**Subject: Run series B for the barrier test**

Hi Amara,

Please run series B. We want to know whether the electron barrier in our mean-field model drifts steadily with the number of metal layers $N$, or oscillates because electron waves reflect between the semiconductor and the vacuum. Such an oscillation repeats every $\pi/k_F$, half the wavelength at the Fermi wavevector $k_F$. The dashed lines mark that repeat, not the maxima.

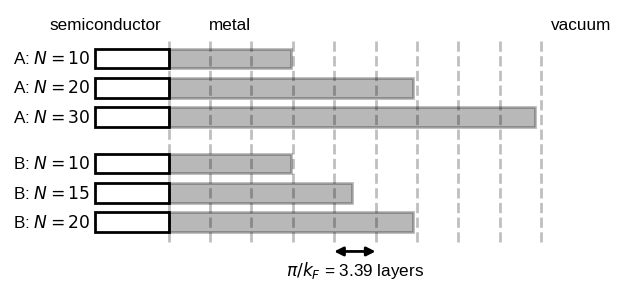

**Why B**

Compare where the grey bars end relative to the dashed lines. In A, each step of 10 layers nearly matches three periods: $3\times3.39=10.17$, a slip of only 0.17 layers. All three films therefore catch the oscillation at almost the same phase. Since it also weakens with thickness, it could pass for a steady drift.

Now find the end of B's middle bar. Its place between the lines is what makes the test work: there the main oscillation has nearly the opposite sign.

**How to decide**

Keep the other settings fixed and well converged. If the barrier at $N=15$ lies outside the range set by $N=10$ and $N=20$, a steady drift is ruled out. If it lies between them, add $N=16$, 17 and 18 before deciding, as all of B may sit near zeros of the oscillation.

Best,
Mateo